# Hookean H₂⁺ and H₂: limits, scaling and crossovers

## 1. The model and its separation

Atomic units are used: lengths in bohr, energies in hartree, masses in electron masses, $\hbar=1$. Two nuclei of mass $M$ and charge $Z$ sit at $\mathbf R_A,\mathbf R_B$ and repel as $Z^2/R$. Each electron is bound to each nucleus by the spring energy $\tfrac k2|\mathbf r-\mathbf R_A|^2$, which replaces the Coulomb attraction. Electrons repel each other as $1/r_{12}$. The total momentum is zero.

Take H₂⁺ first. Put $\mathbf R=\mathbf R_A-\mathbf R_B$, $\mathbf S=(\mathbf R_A+\mathbf R_B)/2$ and $\mathbf u=\mathbf r-\mathbf S$. The two springs add up to

$$\tfrac k2\left(|\mathbf r-\mathbf R_A|^2+|\mathbf r-\mathbf R_B|^2\right)=k u^2+\tfrac k4R^2 .$$

**Pause and predict.** The electron now moves against the nuclear midpoint. Which mass belongs to $\mathbf u$?

The midpoint carries mass $2M$, so the reduced mass is $\mu=2M/(2M+1)$. Setting $k=\tfrac12\mu\omega_e^2$ gives

$$H=\Big[-\tfrac{1}{2\mu}\nabla_u^2+k u^2\Big]+\Big[-\tfrac1M\nabla_R^2+\tfrac k4R^2+\tfrac{Z^2}{R}\Big],\qquad \omega_e=\sqrt{\frac{k(2M+1)}{M}} .$$

No term couples $\mathbf u$ and $\mathbf R$.

For H₂, let $\mathbf u$ run from the nuclear midpoint to the electron midpoint. The four springs give $2ku^2+\tfrac k2R^2+\tfrac k2r_{12}^2$. The reduced mass of the midpoints is $2M/(1+M)$, so $\mathbf u$ oscillates at $\sqrt{2k(1+M)/M}$. What remains is one nuclear and one electronic relative problem.

## 2. Dimensional analysis: one equation, one parameter

All the relative problems have the form

$$h=-\frac1m\nabla^2+\frac K2\rho^2+\frac Q\rho .$$

| Problem | $m$ | $K$ | $Q$ |
|---|---|---|---|
| H₂⁺ nuclei | $M$ | $k/2$ | $Z^2$ |
| H₂ nuclei | $M$ | $k$ | $Z^2$ |
| H₂ electrons | $1$ | $k$ | $1$ |

**Pause and predict.** The coefficients $1/m$, $K$ and $Q$ are built from two dimensions, energy and length. How many dimensionless parameters survive?

One. The potential has its minimum where $K\rho=Q/\rho^2$, at $d=(Q/K)^{1/3}$. With $\rho=xd$ and energies in units of $Q/d$,

$$\frac{h}{Q/d}=-\varepsilon^2\nabla_x^2+\frac{x^2}2+\frac1x,\qquad \varepsilon^2=\frac1{mQd}.$$

For H₂⁺ this means

$$R_e=\left(\frac{2Z^2}{k}\right)^{1/3},\qquad \varepsilon=\left(\frac{k}{2M^3Z^8}\right)^{1/6}.$$

Thus $\varepsilon$ grows as $k^{1/6}$ and falls as $M^{-1/2}$ and $Z^{-4/3}$. The whole H₂⁺ Hamiltonian also scales: measuring lengths in units of $Z^{-2}$ gives $E(M,k,Z)=Z^4F(M,k/Z^8)$.

## 3. Small ε: a vibrating, rotating bond

This is the regime of small $k$, large $M$ or large $Z$. With $y=x-1$,

$$\frac{x^2}{2}+\frac1x=\frac32+\frac32y^2-y^3+y^4-\dots$$

**Pause and predict.** The cubic term lowers the ground level in second order, and the quartic term raises it in first order. Do they enter at the same power of $\varepsilon$?

For the radial function $x\psi$, the quadratic part is an oscillator with level spacing $\sqrt6\,\varepsilon$. Write $y=\lambda q$, where $\lambda^2=2\varepsilon/\sqrt6$ and $q$ is the dimensionless oscillator coordinate. The two corrections are

$$-\frac{\lambda^6}{\sqrt6\,\varepsilon}\,\frac{30n^2+30n+11}{8}=-\frac{\varepsilon^2}{36}(30n^2+30n+11),$$

$$\lambda^4\langle q^4\rangle=\varepsilon^2\left(n^2+n+\tfrac12\right).$$

Both are of order $\varepsilon^2$. So is the centrifugal term $\varepsilon^2l(l+1)/x^2$, taken at $x=1$. The sum, as $\varepsilon\to0$ at fixed $n$ and $l$, is

$$e_{nl}=\frac32+\sqrt6\,\varepsilon\left(n+\tfrac12\right)+\varepsilon^2\left[l(l+1)+\frac{n(n+1)}6+\frac7{36}\right]+O(\varepsilon^3).$$

Multiplying by $Z^2/R_e$ gives the H₂⁺ levels:

$$E_{nl}=\frac{3Z^2}{2R_e}+\sqrt{\frac{3k}{M}}\left(n+\tfrac12\right)+\frac1{MR_e^2}\left[l(l+1)+\frac{n(n+1)}6+\frac7{36}\right]+\dots$$

The first vibrational gap therefore lies above $\sqrt{3k/M}$ by $1/(3MR_e^2)$ at this order.

## 4. Large ε: an oscillator with weak repulsion

This is the regime of large $k$, small $M$ or small $Z$. Without the repulsion, $h$ is an isotropic oscillator of frequency $\Omega=\sqrt{2K/m}$ and length $b=\sqrt{2/(m\Omega)}$. With $\rho=bs$,

$$\frac h\Omega=\frac12\left(-\nabla_s^2+s^2\right)+\frac gs,\qquad g=\left(\frac{m^3Q^4}{8K}\right)^{1/4}=(\sqrt2\,\varepsilon)^{-3/2}.$$

**Pause and predict.** Does weak repulsion widen or narrow the gap between the two lowest $l=0$ levels?

The unperturbed states are $e^{-s^2/2}$ and $(\tfrac32-s^2)e^{-s^2/2}$. Their mean values of $1/s$ are $2/\sqrt\pi$ and $5/(3\sqrt\pi)$. The lower state is raised more, so the gap narrows:

$$\frac{E_0}\Omega=\frac32+\frac{2g}{\sqrt\pi}+O(g^2),\qquad \frac{E_1-E_0}\Omega=2-\frac{g}{3\sqrt\pi}+O(g^2).$$

In the same unit, the gap of Section 3 tends to $\sqrt3$. The two limits of the $l=0$ gap are therefore $\sqrt3\,\Omega$ and $2\Omega$.

## 5. Where the regimes meet

Define the crossover by equating the leading ground energies, $\tfrac32Q/d$ and $\tfrac32\Omega$. Since $\Omega=\sqrt2\,\varepsilon\,Q/d$, they agree at $\varepsilon=1/\sqrt2$, which is $g=1$.

**Pause and predict.** Try $\psi=(1+s)e^{-s^2/2}$ at this point. What does $h/\Omega$ return?

It returns $\tfrac52\psi$. To check, set $w=s\psi=(s+s^2)e^{-s^2/2}$; then

$$-\tfrac12w''+\left(\tfrac{s^2}2+\tfrac1s\right)w=\tfrac52w .$$

The function $\psi$ has no node, so it is the ground state. The energy at the crossover is $\tfrac52\Omega$. There the expansion of Section 3 gives 2.463 $\Omega$ and that of Section 4 gives 2.628 $\Omega$.

For the H₂ electrons, $g=(8k)^{-1/4}$. Their crossover, with this closed-form state, is at $k=1/8$. For the H₂⁺ nuclei it is at $k=M^3Z^8/4$.

The plot below shows the ground energy in units of $\Omega$ against $g$, with the full equation solved variationally in the six functions $s^n e^{-s^2/2}$, $n=0$ to 5, beside the expansions of Sections 3 and 4 through the orders given there. The full curve joins the weak-repulsion line at small $g$ and approaches the vibrating-bond expansion at large $g$. At the crossover it runs between the two.

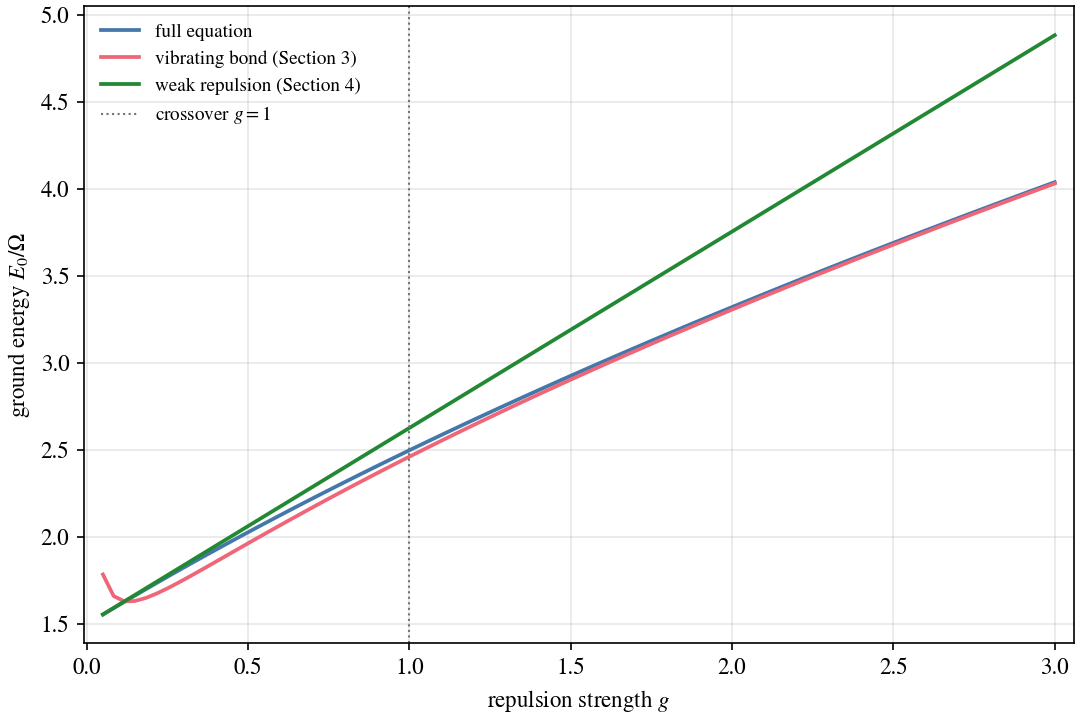

## 6. The electronic oscillator and Born–Oppenheimer

The mass ratio also enters $\omega_e$. Its two limits for H₂⁺ are

$$\omega_e=\sqrt{2k}\left(1+\frac1{4M}+\dots\right)\ (M\to\infty),\qquad \omega_e=\sqrt{\frac kM}\,(1+M+\dots)\ (M\to0).$$

The leading forms cross at $M=1/2$, where the nuclear pair weighs as much as the electron.

**Pause and predict.** Clamp the nuclei, solve for the electron, and use its energy as the nuclear potential. Which part of the H₂⁺ spectrum changes?

The clamped electron has frequency $\sqrt{2k}$, and the surface is $\tfrac32\sqrt{2k}+\tfrac k4R^2+Z^2/R$. The nuclear relative equation is unchanged. With the electron in its ground state, every level is thus too low by the same amount,

$$\Delta=\tfrac32\left(\omega_e-\sqrt{2k}\right)=\frac{3\sqrt{2k}}{8M}+O(M^{-2}).$$

The diagonal correction $\langle-\nabla_u^2/(4M)\rangle$ supplies this leading term: half of the zero-point energy $\tfrac32\sqrt{2k}$ is kinetic, and the factor $1/(2M)$ turns it into $3\sqrt{2k}/(8M)$.

A further crossover concerns which part dominates the energy. The electronic zero-point energy $\tfrac32\omega_e$ equals the potential minimum $\tfrac32Z^2/R_e$ at

$$k_*=\frac{Z^8}{32\,(1+1/(2M))^3}.$$

Above $k_*$ the electronic term is larger, because it grows as $k^{1/2}$ against $k^{1/3}$.

## 7. Numbers for H₂⁺

Take $M=$ 1836, $Z=$ 1 and $R_e=$ 2 bohr. The bond length fixes $k=2Z^2/R_e^3=$ 0.250 hartree/bohr².

**Pause and predict.** On which side of each crossover does this model lie?

Here $\varepsilon=$ 0.0165, below $1/\sqrt2$, so the nuclei are in the vibrating-bond regime. The table varies one parameter at a time and keeps the other two at their set values, so $R_e$ follows $k$ and $Z$.

| Parameter | Set value | Nuclear crossover | Vibrating-bond side |
|---|---|---|---|
| $k$ (hartree/bohr²) | 0.250 | 1.55 × 10⁹ | below |
| $M$ (electron masses) | 1836 | 1 | above |
| $Z$ | 1 | 0.0597 | above |

The crossover for the dominant energy is at $k_*=$ 0.0312 hartree/bohr². The set $k$ is above it, so the electronic term dominates.

| Quantity for H₂⁺ | Value |
|---|---|
| $\omega_e$ | 19.2 eV |
| $\sqrt{3k/M}$ | 550 meV |
| Gap correction $1/(3MR_e^2)$ | 1.24 meV |
| Rotational constant $1/(MR_e^2)$ | 3.71 meV |
| Clamped-nuclei shift $\Delta$ | 3.93 meV |
| Ground energy through order $\varepsilon^2$ | 1.82 hartree |

The corrected vibrational gap is 551.2 meV. Numerical diagonalisation of the radial equation on a grid gives 551.2 meV.

## 8. The same spring constant in H₂

Keep $k$, $M$ and $Z$, and add the second electron. The nuclear spring coefficient $K$ doubles. The minimum moves to $(Z^2/k)^{1/3}=$ 1.59 bohr, and the harmonic vibration becomes $\sqrt{6k/M}$, or 778 meV.

The electron pair has $g=$ 0.841, close to its crossover.

**Pause and predict.** Can the solved point $g=1$ bound the energy at this $g$ without a new solution?

Yes. By the variational principle, $E_0/\Omega$ is the minimum over trial states of expressions linear in $g$, so it is concave in $g$. A concave curve lies above its chords and below its tangents. The chord from $g=0$ to $g=1$ and the tangent at $g=1$ give, for $0\le g\le1$,

$$\frac32+g\le\frac{E_0}{\Omega}\le\frac52-(1-g)\,\frac{8+4\sqrt\pi}{8+5\sqrt\pi}.$$

The last fraction is the mean of $1/s$ in the state $(1+s)e^{-s^2/2}$. With $\Omega=\sqrt{2k}$, the relative energy of the electron pair lies between 1.655 and 1.667 hartree. One spring constant thus places the nuclei deep in the vibrating-bond regime and the electrons near the crossover.